\section*{False diffusion of an upwind hydrodynamic scheme}

Carriers of effective mass $m$ move along $x$ at a fixed temperature $T$, in a region without electric field, generation or recombination. Their flux relaxes with a constant time $\tau_p$. The isothermal hydrodynamic equations for the density $\rho$ and the particle flux $j$ are
\begin{equation}
\partial_t\rho+\partial_x j=0,\qquad
\partial_t j+\partial_x\!\left(\frac{j^2}{\rho}+c^2\rho\right)=-\frac{j}{\tau_p},\qquad
c=\sqrt{\frac{k_BT}{m}} .
\end{equation}
We write $\rho=n_0+n$, with a uniform background $n_0$ at rest, and take $|n|\ll n_0$ and $|j|\ll cn_0$. To first order in $n$ and $j$,
\begin{equation}\label{eq:model}
\partial_t n+\partial_x j=0,\qquad
\partial_t j+c^2\,\partial_x n=-\frac{j}{\tau_p}.
\end{equation}
All the problems concern this linear system. Its intrinsic length is the relaxation length $\ell=c\tau_p$. Fourier modes are written $\exp(\mathrm{i}kx+\lambda t)$ with real $k$; the upright $\mathrm{i}$ is the imaginary unit and the italic $i$ is a cell index. The \emph{long-wave diffusivity} of a system is the limit of $-\lambda/k^2$ as $k\to0$, taken on the branch whose rate $\lambda$ vanishes at $k=0$.

\subsection*{Problem 1. The physical diffusivity}

Find the rates $\lambda$ of the system \eqref{eq:model} and its long-wave diffusivity. Then write the system in characteristic form.

\paragraph{Solution.}
The amplitudes of a mode obey $\lambda\hat n+\mathrm{i}k\hat\jmath=0$ and $(\lambda+1/\tau_p)\hat\jmath+\mathrm{i}kc^2\hat n=0$. The determinant vanishes when $\lambda(\lambda+1/\tau_p)+c^2k^2=0$, so
\begin{equation}\label{eq:cont}
\lambda_\pm=\frac{-1\pm\sqrt{1-4\ell^2k^2}}{2\tau_p}.
\end{equation}
As $k\to0$ the root $\lambda_-$ tends to $-1/\tau_p$ and describes the relaxation of the flux. The other root is the slow density mode. Expanding the square root gives
\begin{equation}\label{eq:D}
\lambda_+=-Dk^2\left[1+\ell^2k^2+O(k^4)\right],\qquad D=c^2\tau_p=c\ell .
\end{equation}
This $D$ is the diffusivity that a discretisation has to reproduce.

For the characteristic form, define
\begin{equation}\label{eq:fdef}
f^\pm=\frac12\left(n\pm\frac{j}{c}\right),\qquad n=f^++f^-,\qquad j=c\,(f^+-f^-).
\end{equation}
Adding and subtracting the two equations \eqref{eq:model}, the second divided by $c$, yields
\begin{equation}\label{eq:char}
\partial_t f^\pm\pm c\,\partial_x f^\pm=\mp\frac{j}{2\ell}.
\end{equation}
Thus $f^+$ travels to the right and $f^-$ to the left, both at speed $c$, while friction transfers density from the larger to the smaller.

\subsection*{Problem 2. The upwind scheme and its conserved flux}

Divide the axis into cells of width $h$ and keep time continuous. Discretise \eqref{eq:char} with first-order upwind differences and pointwise friction, meaning that the friction in cell $i$ is evaluated from $j_i$. Find the equations for $n_i$ and $j_i$, and the particle flux through a cell face.

\paragraph{Solution.}
The upwind neighbour of cell $i$ is $i-1$ for $f^+$ and $i+1$ for $f^-$. With a dot for the time derivative,
\begin{equation}\label{eq:scheme}
\begin{aligned}
\dot f^+_i&=-\frac{c}{h}\,(f^+_i-f^+_{i-1})-\frac{j_i}{2\ell},\\
\dot f^-_i&=\frac{c}{h}\,(f^-_{i+1}-f^-_i)+\frac{j_i}{2\ell}.
\end{aligned}
\end{equation}
The sum of these equations, and $c$ times their difference, are
\begin{equation}\label{eq:nj}
\begin{aligned}
\dot n_i&=-\frac{j_{i+1}-j_{i-1}}{2h}+\frac{ch}{2}\,\frac{n_{i+1}-2n_i+n_{i-1}}{h^2},\\
\dot\jmath_i&=-c^2\,\frac{n_{i+1}-n_{i-1}}{2h}+\frac{ch}{2}\,\frac{j_{i+1}-2j_i+j_{i-1}}{h^2}-\frac{j_i}{\tau_p}.
\end{aligned}
\end{equation}
Upwinding is therefore central differencing with an added diffusion, of coefficient $ch/2$, in each equation. The density equation has the conservation form $\dot n_i=-(F_{i+1/2}-F_{i-1/2})/h$, with the face flux
\begin{equation}\label{eq:face}
F_{i+1/2}=c\,(f^+_i-f^-_{i+1})
=\frac{j_i+j_{i+1}}{2}-\frac{ch}{2}\,\frac{n_{i+1}-n_i}{h}.
\end{equation}
The flux that moves particles from cell to cell is $F$. Besides the mean of the two cell fluxes it contains a gradient term whose coefficient does not depend on $\tau_p$.

\subsection*{Problem 3. The long-wave diffusivity of the mesh}

Find the rates of the scheme \eqref{eq:nj} on an unbounded mesh. Obtain its long-wave diffusivity, the first correction in $k$, and the condition on $h$ for accurate diffusion.

\paragraph{Solution.}
On a Fourier mode the central first difference becomes multiplication by $\mathrm{i}s$, and the added diffusion becomes multiplication by $-\sigma$, where
\begin{equation}\label{eq:symbols}
s=\frac{\sin kh}{h},\qquad \sigma=\frac{c}{h}\,(1-\cos kh).
\end{equation}
The amplitudes satisfy
\begin{equation}\label{eq:matrix}
\lambda\begin{pmatrix}\hat n\\ \hat\jmath\end{pmatrix}
=\begin{pmatrix}-\sigma&-\mathrm{i}s\\ -\mathrm{i}c^2s&-\sigma-1/\tau_p\end{pmatrix}
\begin{pmatrix}\hat n\\ \hat\jmath\end{pmatrix}.
\end{equation}
This is the eigenvalue problem of Problem 1 with $k$ replaced by $s$ and $\lambda$ by $\lambda+\sigma$. Hence
\begin{equation}\label{eq:disc}
\lambda^h_\pm=-\sigma+\frac{-1\pm\sqrt{1-4\ell^2s^2}}{2\tau_p}.
\end{equation}
For $|k|h\ll1$ and $|k|\ell\ll1$ the slow root is $\lambda^h_+=-\sigma-Ds^2-D\ell^2s^4+O(k^6)$, in which
\begin{equation}
\sigma=\frac{ch}{2}\left(k^2-\frac{h^2k^4}{12}\right)+O(k^6),\qquad
s^2=k^2-\frac{h^2k^4}{3}+O(k^6).
\end{equation}
Introduce the mesh parameter $\varepsilon=h/(2\ell)$, so that $ch/2=\varepsilon D$. Collecting powers of $k$ gives
\begin{equation}\label{eq:series}
-\frac{\lambda^h_+}{k^2}
=D\left[1+\varepsilon+k^2\left(\ell^2-\frac{h^2}{3}-\frac{\varepsilon h^2}{12}\right)+O(k^4)\right].
\end{equation}
The term in $k^2$, relative to $1+\varepsilon$, is at most $k^2(\ell^2+h^2/3)$ in magnitude. The long-wave diffusivity of the scheme is
\begin{equation}\label{eq:Dh}
\boxed{\,D_h=c^2\tau_p+\frac{ch}{2}=D\,(1+\varepsilon),\qquad \varepsilon=\frac{h}{2c\tau_p}\,}
\end{equation}
and no restriction on the size of $\varepsilon$ was needed to obtain it. The part $ch/2$ is the false diffusivity. Since the relative error of the diffusivity is $\varepsilon$, accurate diffusion requires
\begin{equation}\label{eq:criterion}
h\ll 2c\tau_p .
\end{equation}

The wavelength does not enter this condition. The physical and the false decay rates both scale as $k^2$, so making the profile smoother on a given mesh does not remove the error. The two parts are equal at $h=2c\tau_p$. If $\tau_p\to0$ at fixed $h$ and $c$, the physical diffusivity vanishes while $D_h$ tends to $ch/2$.

The eigenvector shows where the error resides. The first row of \eqref{eq:matrix} gives
\begin{equation}
\hat\jmath=\frac{\mathrm{i}\,(\lambda^h_++\sigma)}{s}\,\hat n=-\mathrm{i}kD\,\hat n+O(k^3).
\end{equation}
To leading order the cell flux obeys Fick's law with the physical $D$. The excess transport is carried by the gradient term of the face flux \eqref{eq:face}.

\subsection*{Problem 4. A finite time step}

Advance the scheme by a forward Euler step $\Delta t$ of the transport terms, followed by a backward Euler step of the friction. Show that this is stable for a Courant number $C=c\Delta t/h$ with $0<C\le1$. Can a choice of $\Delta t$ cancel the false diffusion?

\paragraph{Solution.}
The transport step replaces $f^\pm_i$ by $(1-C)f^\pm_i+Cf^\pm_{i\mp1}$. The friction step leaves $n_i$ unchanged and multiplies $j_i$ by $r=1/(1+\Delta t/\tau_p)$, so it replaces $f^\pm_i$ by $\frac12(1+r)f^\pm_i+\frac12(1-r)f^\mp_i$. For $0<C\le1$ both steps are averages with non-negative weights. The largest value of $|f^\pm_i|$ cannot grow, which proves stability.

Let a Fourier mode be multiplied by $g$ in one full step. Then
\begin{equation}
\begin{aligned}
g\,\hat n&=(1-\sigma\Delta t)\,\hat n-\mathrm{i}s\Delta t\,\hat\jmath,\\
(1+\Delta t/\tau_p)\,g\,\hat\jmath&=(1-\sigma\Delta t)\,\hat\jmath-\mathrm{i}c^2s\Delta t\,\hat n,
\end{aligned}
\end{equation}
and a non-trivial solution requires
\begin{equation}\label{eq:amp}
(g-1+\sigma\Delta t)\left[(1+\Delta t/\tau_p)\,g-1+\sigma\Delta t\right]+c^2s^2\Delta t^2=0 .
\end{equation}
At $k=0$ the roots are $1$ and $r$. The root $1$ is simple and the equation is even in $k$, so the slow branch has the form $g=1-D_\Delta k^2\Delta t+O(k^4)$. Its rate is $\lambda=(\ln g)/\Delta t$, which makes $D_\Delta$ the long-wave diffusivity. At order $k^2$, equation \eqref{eq:amp} reads
\begin{equation}
\left(\frac{ch}{2}-D_\Delta\right)\frac{\Delta t^2}{\tau_p}+c^2\Delta t^2=0,
\end{equation}
whence $D_\Delta=c^2\tau_p+ch/2=D_h$. The time step has dropped out. With this integrator the false diffusion is the same at every admissible $\Delta t$, including $C=1$, where the transport step is a pure shift by one cell.

\subsection*{Problem 5. Steady flux through a diode base}

A field-free base occupies $0<x<W$. At $x=0$ it faces a reservoir of carriers at rest with excess density $n_b$, where $0<n_b\ll n_0$, and at $x=W$ a reservoir with zero excess. The reservoirs fix the incoming characteristics: $f^+(0)=n_b/2$ and $f^-(W)=0$. Find the steady flux of the continuum, and that of a mesh of $N=W/h$ cells with the boundary values $f^+_0=n_b/2$ and $f^-_{N+1}=0$.

\paragraph{Solution.}
In the steady continuum, \eqref{eq:model} makes $j$ a constant $F_0$ and gives $\partial_xn=-F_0/D$. By \eqref{eq:fdef} the boundary conditions are $n(0)=n_b-F_0/c$ and $n(W)=F_0/c$. Equating $n(0)-n(W)$ to $F_0W/D$ yields
\begin{equation}\label{eq:F0}
F_0=\frac{n_b}{2/c+W/D}.
\end{equation}

On the mesh, setting the time derivatives in \eqref{eq:scheme} to zero gives
\begin{equation}\label{eq:steps}
f^+_{i-1}-f^+_i=f^-_i-f^-_{i+1}=\frac{\varepsilon j_i}{c},\qquad i=1,\dots,N .
\end{equation}
The face flux is then
\begin{equation}
F_{i+1/2}=c\,(f^+_i-f^-_i)+c\,(f^-_i-f^-_{i+1})=(1+\varepsilon)\,j_i .
\end{equation}
Conservation requires the same value $F_h$ on all faces, so every cell has $j_i=F_h/(1+\varepsilon)$. Summing the drops of $f^+$ in \eqref{eq:steps} over the cells gives $cf^+_N=cn_b/2-N\varepsilon F_h/(1+\varepsilon)$. At the last face $F_h=cf^+_N$, because $f^-_{N+1}=0$. With $N\varepsilon=cW/(2D)$ the solution is
\begin{equation}\label{eq:Fh}
F_h=\frac{n_b}{2/c+W/D_h}.
\end{equation}
This is the continuum formula with $D$ replaced by $D_h$, and it was obtained without a long-wave expansion. Dividing by \eqref{eq:F0} and using $2\ell\varepsilon=h$, we find
\begin{equation}\label{eq:errors}
\frac{F_h}{F_0}=1+\frac{\varepsilon W}{W+2\ell+h},\qquad
\frac{j_i}{F_0}=1-\frac{h}{W+2\ell+h}.
\end{equation}
The relative excess of the flux through the contacts is less than $\varepsilon$ and approaches $\varepsilon$ as $W$ grows at fixed $h$. In the same limit the error of the cell flux tends to zero. Agreement of $j_i$ with $F_0$ is therefore no evidence that the scheme transports the right number of particles.

How much of the error of a coarse mesh would the cell flux reveal? The figure shows the two ratios \eqref{eq:errors} and $D_h/D=1+\varepsilon$ against $\varepsilon$ at the fixed width $W=41.1\,\ell$, that of the diode in Problem 6. The flux through the contacts rises almost as fast as the diffusivity, while the cell flux hardly moves: at $h=2c\tau_p$ the former is 91\,\% too large and the latter only 4.4\,\% too small.

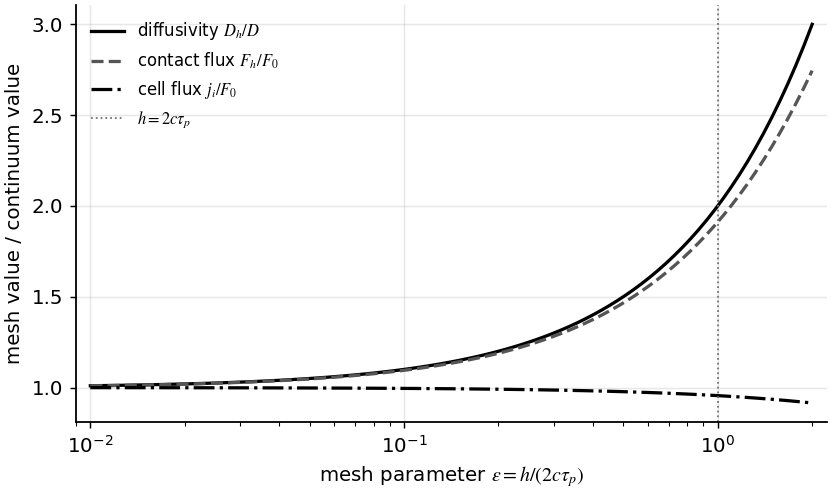

\subsection*{Problem 6. A germanium test diode on a 50 nm mesh}

A germanium test diode at 300 K has a neutral p-type base of width 2000 nm, meshed with $h=50$ nm. Model its minority electrons under small forward bias by the base of Problem 5, with an assumed effective mass $m=0.12\,m_e$, where $m_e$ is the free-electron mass, and an assumed relaxation time $\tau_p=0.25$ ps. The results belong to this model and are not properties of germanium.

(a) Find the physical and the false diffusivity. (b) Compare the decay times of a density wave of wavelength $2W$ in the unbounded continuum and on an unbounded mesh of this spacing. (c) Find the error of the steady electron current. (d) Find the mesh that keeps the error of the diffusivity within 5\,\%.

\paragraph{Solution.}
(a) The characteristic speed is $c=195$ km/s and the relaxation length is $\ell=48.7$ nm. Thus
\begin{equation}
D=94.7\ \mathrm{cm^2/s},\qquad
\frac{ch}{2}=48.7\ \mathrm{cm^2/s},\qquad
D_h=143\ \mathrm{cm^2/s}.
\end{equation}
The spacing is about half of $2c\tau_p=97.3$ nm: $\varepsilon=0.514$, and condition \eqref{eq:criterion} is not met.

(b) With $k=\pi/W$ one wavelength spans 80 cells, and $kh=0.0785$, $k\ell=0.0764$. The decay time from \eqref{eq:cont} is $-1/\lambda_+=42.5$ ps, whereas \eqref{eq:disc} gives $-1/\lambda^h_+=28.2$ ps. Their ratio, 1.51, agrees with the long-wave value $1+\varepsilon$ to better than one per cent. The wave is finely sampled and nevertheless decays too fast by this factor.

(c) The magnitude of the electron current density is the elementary charge times the particle flux through a contact. Equations \eqref{eq:F0} and \eqref{eq:Fh} give
\begin{equation}
\frac{F_0}{n_b}=4.52\ \mathrm{km/s},\qquad
\frac{F_h}{n_b}=6.68\ \mathrm{km/s}.
\end{equation}
The simulated current is too large by 47.8\,\%, while the cell flux $j_i$ lies 2.3\,\% below $F_0$. Equations \eqref{eq:Dh} and \eqref{eq:errors} give the following values as the mesh is refined.

\begin{center}
\begin{tabular}{cccccc}
\hline
$h$ (nm) & $N$ & $\varepsilon$ & $D_h$ (cm$^2$/s) & $F_h/F_0$ & $j_i/F_0$\\
\hline
50 & 40 & 0.514 & 143.4 & 1.478 & 0.977 \\
25 & 80 & 0.257 & 119.1 & 1.242 & 0.988 \\
10 & 200 & 0.103 & 104.5 & 1.098 & 0.995 \\
2 & 1000 & 0.0205 & 96.7 & 1.020 & 0.999 \\
\hline
\end{tabular}
\end{center}

(d) A relative tolerance $\delta$ on the diffusivity requires $\varepsilon\le\delta$, that is,
\begin{equation}
h\le 2c\tau_p\,\delta=4.87\ \mathrm{nm}
\end{equation}
for $\delta=5$\,\%. By \eqref{eq:errors} the steady current then meets the same tolerance. The base of the model diode needs at least 411 cells in place of 40. At a fixed Courant number the time step shrinks in proportion to $h$, so a transient of given duration takes 106 times as many cell updates as on the 50 nm mesh.